Behler–Parrinello forces and smoothness at the cutoff

1. Model and result

A Behler–Parrinello potential writes the energy of N atoms as a sum of atomic energies. Each is the output of a neural network whose inputs describe the surroundings of that atom. We take atoms of one element, so that one network ε serves for all:

E = Σ_i E_i,  E_i = ε(G_i),  G_i = (G_i1, G_i2, …).  (1)

Atom i sits at the position x_i. The distance r_ij = |x_j − x_i| is nonzero for every pair, and the unit vector e_ij = (x_j − x_i)/r_ij points from i to j. The inputs are radial symmetry functions, of the type called G2:

G_is = Σ_{j≠i} g_s(r_ij),  g_s(r) = h_s(r) f_c(r),  h_s(r) = exp[−η_s(r − R_s)²].  (2)

The index s labels the Gaussians, with centres R_s and width parameters η_s. With κ = π/R_c, the cutoff function is

f_c(r) = (1 + cos κr)/2 for r ≤ R_c,  f_c(r) = 0 for r > R_c.  (3)

The network has fixed weights, tanh activations and a linear output, so it has continuous derivatives of all orders for all real inputs. We write w_s(G) = ∂ε/∂G_s for its slopes, w_is = w_s(G_i) = ∂E_i/∂G_is for their values at atom i, and H_ist = ∂²E_i/∂G_is∂G_it for its curvatures. For one hidden layer of neurons μ, with input weights W_μs, biases b_μ and output weights v_μ,

ε = Σ_μ v_μ tanh z_μ,  z_μ = b_μ + Σ_s W_μs G_s,  w_s = Σ_μ v_μ W_μs/cosh² z_μ.  (4)

The force on atom k is F_k = −∂E/∂x_k. The force constants are the 3 × 3 blocks Φ_mn = ∂²E/∂x_m∂x_n. A crossing is a configuration in which one pair k, l has r_kl = R_c and no other pair is at that distance. The jump ⟦X⟧ of a quantity X at a crossing is its limit from inside (r_kl < R_c) minus its limit from outside (r_kl > R_c).

The result has two parts. First, the force is

F_k = −Σ_i Σ_s (∂E_i/∂G_is)(∂G_is/∂x_k) = Σ_{j≠k} Σ_s (w_ks + w_js) g_s′(r_kj) e_kj,  (5)

where a prime denotes d/dr and each neighbour contributes

g_s′(r) = exp[−η_s(r − R_s)²] [f_c′(r) − 2η_s(r − R_s) f_c(r)].  (6)

Second, the energy and all forces are continuous at a crossing, while the force constants jump. With e = e_kl and ᵀ for the transpose,

⟦Φ_kk⟧ = ⟦Φ_ll⟧ = K e eᵀ,  ⟦Φ_kl⟧ = ⟦Φ_lk⟧ = −K e eᵀ,  (7)

K = [π²/(2R_c²)] Σ_s (w_ks + w_ls) h_s(R_c).  (8)

All other blocks are continuous. The force constants are therefore discontinuous unless the sum in (8) vanishes.

2. Route A: the chain rule and one-sided limits

This route differentiates the energy twice on each side of the cutoff and compares the limits.

The positions enter (1) through the symmetry functions, so the chain rule gives the first form of (5). To evaluate it we need the gradients of a distance. Differentiating r_ij² = |x_j − x_i|² gives ∂r_ij/∂x_j = e_ij and ∂r_ij/∂x_i = −e_ij. Atom k appears in every term of its own symmetry functions and in one term of those of each other atom j. Hence

∂G_ks/∂x_k = −Σ_{j≠k} g_s′(r_kj) e_kj,  ∂G_js/∂x_k = −g_s′(r_kj) e_kj for j ≠ k,  (9)

where e_jk = −e_kj has been used. Inserting (9) in the chain rule gives the second form of (5): the slope w_ks comes from the energy of atom k itself, and w_js from the energy of its neighbour. Since h_s′ = −2η_s(r − R_s)h_s, the product rule applied to g_s = h_s f_c gives (6).

The coefficient of e_kj in (5) is symmetric in k and j, while e_kj changes sign, so the forces sum to zero. They are not pair forces, because w_js depends on all the neighbours of j. Through these slopes F_k can depend on atoms up to 2R_c away from k.

Inside the cutoff,

f_c′ = −(κ/2) sin κr,  f_c″ = −(κ²/2) cos κr.  (10)

As r rises to R_c, κr tends to π. Thus f_c and f_c′ tend to zero, their values outside, whereas f_c″ tends to κ²/2 and is zero outside:

⟦f_c⟧ = 0,  ⟦f_c′⟧ = 0,  ⟦f_c″⟧ = π²/(2R_c²).  (11)

By (2) and (6), g_s and g_s′ both vanish at R_c and are continuous there. So are the G_is, and with them E, w_is and H_ist, which are continuous functions of the G_is. Every factor in (5) is then continuous, which proves the continuity of the forces.

A second differentiation acts either on a slope w_is or on a gradient of G_is:

Φ_mn = Σ_i Σ_s Σ_t H_ist (∂G_is/∂x_m)(∂G_it/∂x_n)ᵀ + Ψ_mn,  (12)

with Ψ_mn = Σ_i Σ_s w_is ∂²G_is/∂x_m∂x_n. Let P_mj = e_mj e_mjᵀ be the projector on a pair axis and 1 the unit matrix. From ∂e_mj/∂x_j = (1 − P_mj)/r_mj, the second derivative of g_s(r_mj) with respect to x_j is g_s″P_mj + (g_s′/r_mj)(1 − P_mj). Replacing one derivative with respect to x_j by one with respect to x_m reverses the sign. Each pair occurs in the symmetry functions of both its atoms, so

Ψ_mn = −D_mn for m ≠ n,  Ψ_mm = Σ_{j≠m} D_mj,

D_mj = Σ_s (w_ms + w_js) [g_s″(r_mj) P_mj + (g_s′(r_mj)/r_mj)(1 − P_mj)].  (13)

The first term of (12) consists of continuous factors, and so does the transverse part of (13). There remains

g_s″ = h_s {f_c″ − 4η_s(r − R_s) f_c′ + [4η_s²(r − R_s)² − 2η_s] f_c}.  (14)

By (11), its jump is ⟦g_s″⟧ = h_s(R_c) π²/(2R_c²). Therefore ⟦D_kl⟧ = K e eᵀ with the K of (8), and the matrices D of all other pairs are continuous. Inserting this in (13) gives (7) and completes the first derivation.

3. Route B: finite energy changes and a one-sided spring

This route forms energy differences and reads the force and the force constants from their linear and quadratic terms. It uses none of the equations (9) to (14).

Join two sets of inputs, G and G + ΔG, by a straight line with parameter λ. The fundamental theorem of calculus gives, for a change of any size,

ε(G + ΔG) − ε(G) = Σ_s ΔG_s ∫₀¹ w_s(G + λΔG) dλ.  (15)

To find the force, displace atom k by a small vector u and hold the others fixed. Its distance from atom j changes from r to r + ρ, where the law of cosines gives (r + ρ)² = r² − 2r e_kj·u + |u|². Thus ρ = −e_kj·u + O(u²). If both distances lie inside the cutoff, the addition theorems of the exponential and the cosine give

h_s(r + ρ) = h_s(r) exp[−2η_s(r − R_s)ρ − η_s ρ²],

f_c(r + ρ) = f_c(r) − sin(κr + κρ/2) sin(κρ/2).

Multiplying these and collecting the terms linear in ρ, we find

g_s(r + ρ) − g_s(r) = γ_s(r) ρ + O(ρ²),

γ_s(r) = h_s(r) [−(κ/2) sin κr − 2η_s(r − R_s) f_c(r)].  (16)

For r > R_c a small enough displacement leaves g_s at zero. For r = R_c the new value of f_c is at most sin²(κρ/2), which is of second order. In both cases (16) holds with γ_s = 0.

The inputs of atom j thus change by ΔG_js = −γ_s(r_kj) e_kj·u + O(u²), and ΔG_ks is the sum of these changes over j. Because the ΔG are of first order in u, the integral in (15) may be replaced by its value at ΔG = 0, with an error of second order in the energy. Summing over atoms,

ΔE = Σ_i Σ_s w_is ΔG_is + O(u²) = −u·Σ_{j≠k} Σ_s (w_ks + w_js) γ_s(r_kj) e_kj + O(u²).  (17)

The principle of virtual work, ΔE = −F_k·u + O(u²) for every direction of u, identifies the force. Since the linear coefficient γ_s is by definition g_s′, equations (17) and (16) are (5) and (6).

To examine a crossing, define a reference energy E⁰ by deleting the pair k, l from all symmetry functions, and call the remaining inputs G⁰_is. No other pair is at the cutoff, so E⁰ is a smooth function of all positions near the crossing. The full inputs are

G_is = G⁰_is + f_c(r_kl) q_is,  (18)

where q_is = h_s(r_kl) for i = k or l, and q_is = 0 for the other atoms. Introduce the depth δ = R_c − r_kl. For δ ≥ 0 the half-angle formula turns (3) into f_c = sin²(κδ/2). Now use (15) to switch the deleted pair back on. With Θ the unit step,

E = E⁰ + Θ(δ) A sin²(κδ/2),

A = Σ_i Σ_s q_is ∫₀¹ w_s(G⁰_i + λ sin²(κδ/2) q_i) dλ.  (19)

No expansion has been made in (19). The amplitude A is a smooth function of the positions for either sign of δ. At δ = 0 the integrand does not depend on λ, and A takes the value

A₀ = Σ_s (w_ks + w_ls) h_s(R_c).

Displace all atoms from the crossing by small vectors u_i. Then δ = −e·(u_l − u_k) + O(u²), sin²(κδ/2) = κ²δ²/4 + O(δ⁴) and A = A₀ + O(u). Consequently

E − E⁰ = Θ(δ) {(K/2) [e·(u_l − u_k)]² + O(u³)},  K = κ²A₀/2.  (20)

This is the energy of a spring of stiffness K that is relaxed at R_c and acts on the inner side alone. Its stiffness agrees with (8).

The energy has two smooth branches, E⁰ outside and E⁰ + A sin²(κδ/2) inside. By (20), their Taylor expansions about the crossing have the same constant and linear terms, so the energy and the forces are continuous. Their quadratic terms have the form ½ Σ_m Σ_n u_m·Φ_mn u_n and differ by

(K/2) [(e·u_k)² + (e·u_l)² − 2(e·u_k)(e·u_l)].

Comparing coefficients gives (7) and completes the second derivation.

4. A silicon lattice with R_c = 6 Å

For this cutoff, f_c″ jumps by 0.137 Å⁻². Take the diamond structure with an assumed lattice constant a = 5.4 Å as a model of silicon. In units of a/4 the sites are integer triples. One sublattice has even entries whose sum is a multiple of 4, and the other is shifted by (1, 1, 1). A shell whose triples have squared length L lies at r = a√L/4 and holds N_L atoms:

L = 3:  N_L = 4,  r = 2.34 Å,  f_c = 0.670
L = 8:  N_L = 12,  r = 3.82 Å,  f_c = 0.292
L = 11:  N_L = 12,  r = 4.48 Å,  f_c = 0.151
L = 16:  N_L = 6,  r = 5.40 Å,  f_c = 0.0245
L = 19:  N_L = 12,  r = 5.88 Å,  f_c = 9.14 × 10⁻⁴
L = 24:  N_L = 24,  r = 6.61 Å,  f_c = 0

The fifth shell reaches the cutoff at a* = 4R_c/√19 = 5.51 Å, a linear expansion of the model by 1.96 %. Many pairs then cross together. Their jumps add, because (13) is a sum over pairs. All atoms have the same inputs, so ε is the energy per atom and every crossing pair has the same K.

Route A starts from G_s = Σ_L N_L g_s(a√L/4), which gives ⟦d²ε/da²⟧ = 12(19/16) Σ_s w_s ⟦g_s″⟧ = (57/8)K. Route B counts six springs per atom, each of energy Kδ²/2 with δ = (√19/4)(a* − a), and gives the same value. Define the bulk modulus as B = V d²ε/dV², with the volume per atom V = a³/8. Since dε/da is continuous,

⟦B⟧ = V (da/dV)² ⟦d²ε/da²⟧ = (19/3)(K/a*).  (21)

The vectors of the fifth shell are the permutations of (3, 3, 1) with an even number of sign changes, and they join opposite sublattices. In the sum of e eᵀ over these twelve vectors the off-diagonal entries cancel, and each diagonal entry is 4(9 + 9 + 1)/19 = 4. In the zone-centre optical mode the sublattices move by u and −u. By (7), the restoring force on an atom then jumps by K(2u) times this diagonal entry. For atoms of mass M, the squared angular frequency jumps by

⟦ω²⟧ = 8(K/M).  (22)

For numbers, take a model network with two inputs and one hidden neuron, all of whose parameters are assumed. The Gaussians have η_1 = 0.5 Å⁻², R_1 = 2.5 Å and η_2 = 0.1 Å⁻², R_2 = 4 Å. The weights in (4) are W_1 = −0.5, W_2 = 0.2, b = 1 and v = 1 eV.

At a* the inputs are G_1 = 4.06 and G_2 = 6.96, and the slopes are w_1 = −0.439 eV and w_2 = 0.176 eV. The Gaussians at the cutoff are h_1 = 0.00219 and h_2 = 0.670. Equation (8) gives K = 32.0 meV/Å². On expansion through a*, the model's bulk modulus falls by 5.90 GPa, while its energy and pressure stay continuous.

The plot below shows the contributions of the fifth shell to the pressure −dε/dV and to the bulk modulus as functions of a, each taken as the model's value with that shell minus its value without it, for the same network and R_c = 6 Å. As the lattice expands to a* = 5.51 Å, the contribution to the pressure goes to zero continuously, with a kink. The contribution to the bulk modulus instead tends to the 5.90 GPa given by (21) and then drops abruptly to zero.

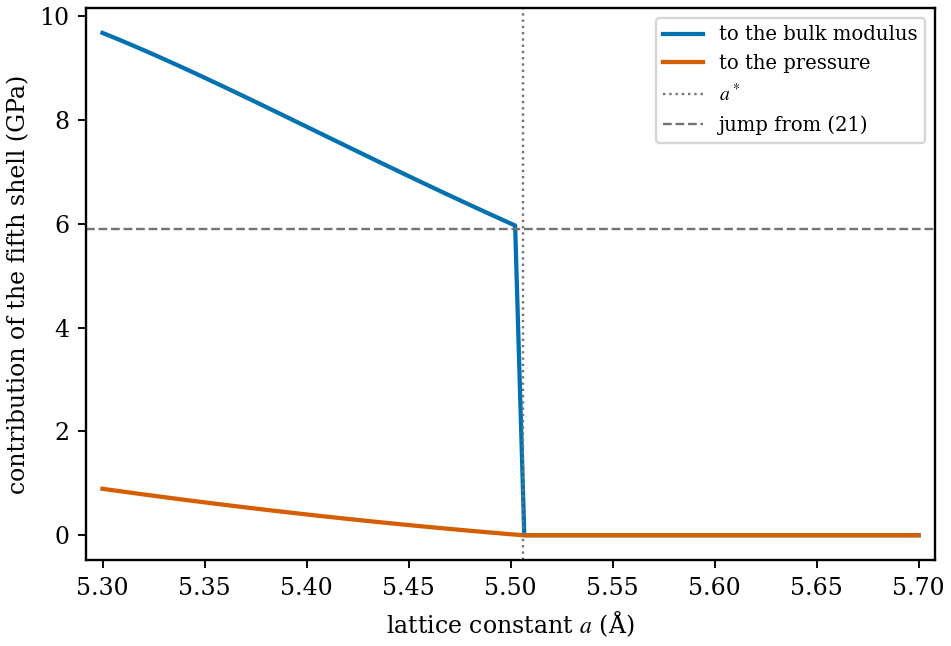

Compiled values for silicon set the scale of these jumps. The elastic constants C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give a bulk modulus (C₁₁ + 2C₁₂)/3 = 97.8 GPa, of which the model's jump is 6.0 %. The optical wavenumber of 517 cm⁻¹ (Ioffe Institute, 300 K), multiplied by 2πc, defines an angular frequency ω₀. With M = 28.085 amu, the model's ⟦ω²⟧ is 0.93 % of ω₀².

5. What each route assumes

Both routes assume the sum of atomic energies (1), weights that do not depend on the positions, no coincident atoms, and the same cutoff function in all inputs. Neither assumes mechanical equilibrium or any particular values of the weights.

Route A assumes that the network has continuous first derivatives for the force, and continuous second derivatives for the force constants. These conditions are needed just in a neighbourhood of the inputs that the configuration produces. The route uses the explicit derivatives of the radial functions and the one-sided limits (11). In return it gives the whole force-constant matrix, (12) and (13), on either side of the cutoff. It also shows that the network curvatures H_ist contribute to the force constants but not to their jump.

Route B assumes that the network is smooth along the straight segments in (15), whose points need not be the inputs of any arrangement of atoms. Three continuous derivatives of the network make A twice continuously differentiable, which suffices for the comparison of Taylor coefficients after (20). The route gives the jump without calculating the force constants of E⁰. Its treatment of the crossing rests on two facts: the inputs (18) are linear in the cutoff factor of the crossing pair, and that factor has a double zero at R_c.

The first fact extends the result to angular symmetry functions. Let each term of such a function be a smooth function of the positions of three atoms i, j, m, multiplied by f_c(r_ij) f_c(r_im) f_c(r_jm). The factor of a given pair occurs at most once in each term, so (18) holds with new smooth coefficients q_is, which can now be nonzero for common neighbours of k and l as well. Equations (19), (20) and (7) follow as before, with

K = [π²/(2R_c²)] Σ_i Σ_s w_is q_is,  (23)

evaluated at the crossing.

The second fact fixes the order of the discontinuity. Let a cutoff function equal δ^p times a smooth nonvanishing function on the inner side, with p a positive integer. The argument leading to (19) then makes E − E⁰ equal to Θ(δ)δ^p times a smooth function. All derivatives of the energy of order below p are continuous, and the derivative of order p along δ jumps wherever A₀ ≠ 0. The cosine cutoff has p = 2. Its square, sin⁴(κδ/2), has p = 4 and gives continuous force constants and continuous third derivatives.